# Counting closed-shell SCF solutions: the holomorphic RHF equations

For two electrons in $n$ real basis functions, the holomorphic restricted Hartree-Fock (RHF) equations generically have

$$\mathcal N_n=\frac{3^n-1}{2}$$

solutions. This page derives the count, reduces $n=2$ to a quartic, solves it for the Hubbard dimer and for minimal-basis H$_2$, and follows the solutions of H$_2$ along the bond length $R$.

## Premises and conventions

- Both electrons occupy one spatial orbital $\phi=\sum_i c_i\chi_i$ with opposite spins.
- The $n$ basis functions are real and linearly independent. Their overlap matrix is therefore positive definite, and a real linear transformation makes them orthonormal. This is assumed done unless stated otherwise.
- $h$ is the real symmetric one-electron matrix. The two-electron integrals $(ij|kl)$ are real, in charge-cloud notation, and unchanged under $i\leftrightarrow j$, $k\leftrightarrow l$ and $(ij)\leftrightarrow(kl)$.
- The coefficients may be complex, but no complex conjugate appears. We write $c\cdot c=\sum_i c_i^2$.
- $c$ and $-c$ give the same two-electron state and count as one solution.

The holomorphic energy and its constraint are

$$E(c)=2\,c^Thc+\sum_{ijkl}(ij|kl)\,c_ic_jc_kc_l,\qquad c\cdot c=1 .$$

For real $c$ this is the ordinary RHF energy. For complex $c$ it is the polynomial continuation of that energy, not an expectation value.

## From the SCF equation to a cubic system

On the surface $c\cdot c=1$ the gradient of the constraint, $2c$, is nonzero. Stationarity therefore means that $\nabla E$ is proportional to $c$. The integral symmetries give $\nabla E=4Fc$, so

$$Fc=\varepsilon c,\qquad F_{ij}=h_{ij}+\sum_{kl}(ij|kl)c_kc_l .$$

To count solutions, make the energy homogeneous of degree four:

$$Q(c)=2(c\cdot c)(c^Thc)+\sum_{ijkl}(ij|kl)c_ic_jc_kc_l .$$

$Q$ and $E$ agree on the constraint surface, so they have the same constrained stationary points. With $g=\tfrac14\nabla Q$,

$$g(c)=(c\cdot c)\,hc+(c^Thc)\,c+\sum_{jkl}(\,\cdot\, j|kl)c_jc_kc_l ,$$

and the SCF equation becomes

$$g(c)=\lambda c,\qquad c\cdot c=1 .$$

Multiplying by $c^T$ and using Euler's identity $c\cdot\nabla Q=4Q$ gives $\lambda=Q(c)=E(c)$. The multiplier is the total electronic energy, whereas $\varepsilon=\lambda-c^Thc$ is the orbital energy.

## The count

### Bézout's theorem

Introduce one more variable $\mu$ and consider the $n$ cubic equations

$$g_i(c)-\mu^2c_i=0,\qquad i=1,\dots,n,$$

for points $(c:\mu)$ of complex projective space $\mathbb P^n$. By Bézout's theorem, if the number of common zeros is finite, it is $3^n$ counted with multiplicity.

1. The point $(0:1)$ is a zero. The derivative with respect to $c$ is minus the identity there, so its multiplicity is one. It represents no orbital. This leaves $3^n-1$ zeros.
2. Let $c\ne0$ satisfy $g(c)=\lambda c$ with $\lambda\neq0$. The line through $c$ supplies the two zeros $(c:\sqrt\lambda)$ and $(c:-\sqrt\lambda)$. Rescaling $c\to sc$ changes $\lambda$ to $s^2\lambda$ and yields the same two points.
3. If $c\cdot c\ne0$, the line contains exactly two normalised vectors, $c$ and $-c$, which are one solution.

Hence there are $(3^n-1)/2$ solutions, provided three exceptional cases are absent:

- (i) a nonzero $c$ with $g(c)=0$;
- (ii) a nonzero $c$ with $g(c)$ proportional to $c$ and $c\cdot c=0$;
- (iii) a zero in $\mathbb P^n$ at which the $n\times(n+1)$ derivative matrix has rank below $n$.

Case (iii) covers multiple zeros. It also covers infinite solution sets: along a curve of zeros, the tangent adds a second null vector to the one that Euler's identity supplies.

### Why the exceptional cases are not generic

Each case is a set of polynomial conditions on the integrals and on a point of projective space. By the projection theorem of elimination theory, the integrals for which such a point exists form a closed algebraic set. It remains to find one choice of integrals outside all three sets.

Take $n$ uncoupled Hubbard sites with $h=0$, $(ii|ii)=1$ and all other integrals zero. Then $g_i=c_i^3$.

- $g(c)=0$ forces $c=0$, which excludes (i).
- $c_i^3=\lambda c_i$ gives $c_i=0$ or $c_i^2=\lambda$. With $k\geq1$ nonzero entries, $\lambda\ne0$ and $c\cdot c=k\lambda\neq0$, which excludes (ii).
- Zeros of the cubic system have $\mu\ne0$. At $\mu=1$ the derivative matrix with respect to $c$ is diagonal with entries $3c_i^2-1$, equal to $-1$ or $2$. This excludes (iii).

Each exceptional set therefore lies in the zero set of a polynomial in the integrals that is not identically zero. Such a polynomial cannot vanish throughout an open region of real integrals. "Generic" means outside these zero sets.

The example also permits a direct count. Choose $k$ occupied sites and their relative signs:

$$\sum_{k=1}^n\binom nk2^{k-1}=\frac{3^n-1}{2}.$$

All these solutions are real. For other integrals the theorem fixes the number of complex solutions, of which the real ones are a subset.

## Two basis functions: a quartic

For $n=2$ the count is 4. Put $c\propto(1,z)$, with $z=\infty$ denoting $(0,1)$, and write

$$N(z)=Q(1,z)=q_0+q_1z+q_2z^2+q_3z^3+q_4z^4 .$$

Normalisation gives $E=N/(1+z^2)^2$. Setting $dE/dz=0$ gives $(1+z^2)N'-4zN=0$. The fifth-degree terms cancel, leaving

$$q_1+2(q_2-2q_0)z+3(q_3-q_1)z^2+2(2q_4-q_2)z^3-q_3z^4=0 .$$

If $q_3=0$, the missing highest power represents a root at $z=\infty$.

### Inversion symmetry

Let the two orthonormal functions be an even orbital $g$ and an odd orbital $u$, and write $\phi=x_gg+x_uu$. Integrals with an odd number of $u$ factors vanish, so $q_1=q_3=0$. Define

$$\begin{aligned}
E_g&=2h_g+(gg|gg),\\
E_u&=2h_u+(uu|uu),\\
E_m&=h_g+h_u+(gg|uu)+2(gu|gu).
\end{aligned}$$

Then $q_0=E_g$, $q_2=2E_m$ and $q_4=E_u$, and the quartic becomes

$$4z\left[(E_m-E_g)+(E_u-E_m)z^2\right]=0 .$$

Its roots are $z=0$ (orbital $g$), $z=\infty$ (orbital $u$), and a pair $\pm z$. Let $w=x_u^2=z^2/(1+z^2)$ and $D=E_g+E_u-2E_m$. For $D\ne0$ the pair has

$$w=\frac{E_g-E_m}{D},\qquad E_{\rm pair}=\frac{E_gE_u-E_m^2}{D}.$$

The energy follows by inserting $w$ into

$$E(w)=E_g(1-w)^2+2E_mw(1-w)+E_uw^2 .$$

The coefficients are $x_u=\sqrt w$ and $x_g=\pm\sqrt{1-w}$. They are real for $0\le w\le1$. Outside this interval one of them is imaginary, while $E_{\rm pair}$ remains real because $E_g$, $E_u$ and $E_m$ are real. At $w=1$ the pair merges with $u$; at $w=0$ it merges with $g$. As $D\to0$ with $E_g\ne E_m$, $w$ diverges. At $D=0$ the roots are $z=\pm i$, which have $c\cdot c=0$ and cannot be normalised: this is exceptional case (ii).

## Hubbard dimer

Let the site orbitals $a$ and $b$ have zero site energy, hopping element $-t$ with $t>0$, and on-site repulsion $U\neq0$. With $\phi=\cos(\theta/2)\,a+\sin(\theta/2)\,b$,

$$E(\theta)=-2t\sin\theta+U\left(1-\tfrac12\sin^2\theta\right),$$

$$\frac{dE}{d\theta}=-\cos\theta\,(2t+U\sin\theta).$$

The four solutions are:

| Condition | Number | Energy |
|---|---|---|
| $\sin\theta=1$ | 1 | $U/2-2t$ |
| $\sin\theta=-1$ | 1 | $U/2+2t$ |
| $\sin\theta=-2t/U$ | 2 | $U+2t^2/U$ |

The members of the pair differ in the sign of $\cos\theta=\pm\sqrt{1-4t^2/U^2}$. They are real and distinct for $|U|>2t$. At $|U|=2t$ they merge with a symmetric solution, and for $0<|U|<2t$ their coefficients are complex although their energy is real.

## Minimal-basis H$_2$: the integrals

We use atomic units, with lengths in bohr and energies in hartree. Two fixed protons lie a distance $R$ apart, and each carries one normalised Gaussian $(2a/\pi)^{3/4}e^{-ar^2}$. Call these functions $A$ and $B$. Since $r_A^2+r_B^2=2r_M^2+R^2/2$, with $r_M$ measured from the bond midpoint, the product $AB$ is

$$S=e^{-aR^2/2}$$

times a unit Gaussian charge of exponent $2a$ at the midpoint.

**Kinetic energy.** Acting on $B$, $-\tfrac12\nabla^2$ gives the factor $3a-2a^2r_B^2$. The mean of $r_B^2$ over the midpoint charge is $R^2/4+3/(4a)$. Hence

$$T_{AA}=\tfrac32a,\qquad T_{AB}=\left(\tfrac32a-\tfrac12a^2R^2\right)S .$$

**Coulomb energy.** Two unit Gaussian charges of exponents $p$ and $q$ have Fourier transforms $e^{-k^2/4p}$ and $e^{-k^2/4q}$. With $1/\rho=1/p+1/q$, their interaction at distance $d$ is

$$C(\rho,d)=\frac2\pi\int_0^\infty e^{-k^2/4\rho}\,\frac{\sin kd}{kd}\,dk=\frac{\operatorname{erf}(\sqrt\rho\,d)}{d}.$$

The last step follows because the $d$-derivative of $d\,C$ is the Gaussian integral $2\sqrt{\rho/\pi}\,e^{-\rho d^2}$, and $d\,C$ vanishes at $d=0$. The limit at zero distance is $C(\rho,0)=2\sqrt{\rho/\pi}$. A proton is the limit $q\to\infty$, so $\rho=2a$ for nuclear attraction; two electron clouds have $\rho=a$. Thus

$$\begin{aligned}
h_{AA}&=T_{AA}-C(2a,0)-C(2a,R),\\
h_{AB}&=T_{AB}-2S\,C(2a,R/2),\\
G_1&=(AA|AA)=C(a,0),\\
G_2&=(AA|BB)=C(a,R),\\
G_3&=(AA|AB)=S\,C(a,R/2),\\
G_4&=(AB|AB)=S^2C(a,0).
\end{aligned}$$

**Symmetry orbitals.** Insert $g=(A+B)/\sqrt{2(1+S)}$ and $u=(A-B)/\sqrt{2(1-S)}$:

$$h_g=\frac{h_{AA}+h_{AB}}{1+S},\qquad h_u=\frac{h_{AA}-h_{AB}}{1-S},$$

$$(gg|gg)=\frac{G_1+G_2+4G_3+2G_4}{2(1+S)^2},$$

$$(uu|uu)=\frac{G_1+G_2-4G_3+2G_4}{2(1-S)^2},$$

$$(gg|uu)=\frac{G_1+G_2-2G_4}{2(1-S^2)},\qquad (gu|gu)=\frac{G_1-G_2}{2(1-S^2)} .$$

The nuclear repulsion $1/R$ is added to each of $E_g$, $E_u$ and $E_m$. This shifts $E(w)$ by $1/R$ and leaves $w$ unchanged.

## Numerical illustration: H$_2$ along $R$

Take an assumed exponent $a=$ 0.4 bohr$^{-2}$. The numbers below belong to this model. At two bond lengths the formulas give:

| Quantity | $R=$ 2 bohr | $R=$ 3 bohr |
|---|---:|---:|
| $E_g$ / hartree | -0.9402 | -0.7994 |
| $E_u$ / hartree | -0.0949 | -0.3826 |
| $E_m$ / hartree | -0.2318 | -0.2057 |
| $E_{\rm pair}$ / hartree | -0.0622 | -0.3420 |
| $x_u^2=w$ | 1.2395 | 0.7705 |
| $x_g^2=1-w$ | -0.2395 | 0.2295 |

At the shorter distance $w>1$, so $x_g$ is imaginary: two of the four solutions are real and two are complex. At the longer distance $0<w<1$, and all four are real. Between these distances, the condition $E_u=E_m$ has a root at

$$R_c=\text{2.386}\ \text{bohr},$$

where $w=1$ and the pair merges with the doubly occupied $u$ orbital at -0.2393 hartree.

At both tabulated distances $D<0$. The identity

$$E_{\rm pair}-E_u=-\frac{(E_u-E_m)^2}{D}$$

then places the pair above $E_u$ on both sides of the merger. For the real pair, put $w=\sin^2\chi$. Its curvature is $d^2E/d\chi^2=8Dw(1-w)<0$, so both members are energy maxima with respect to real orbital rotation. The total remains 4 at both distances: the two solutions missing from the real count at the shorter one are the complex pair.

The pair lies above the doubly occupied $u$ orbital on both sides of $R_c$ and touches it only there. The two energies are plotted against $R$ at fixed $a=$ 0.4 bohr$^{-2}$, with the vertical line marking $R_c$. To its left the pair is complex, although its energy is real; to its right the pair is real.

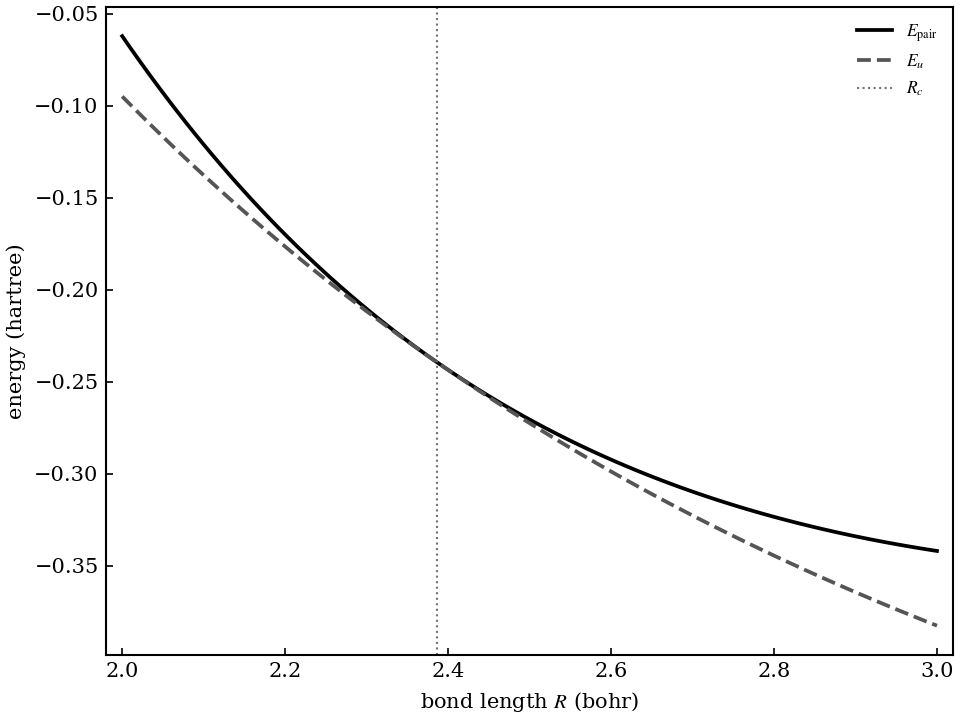

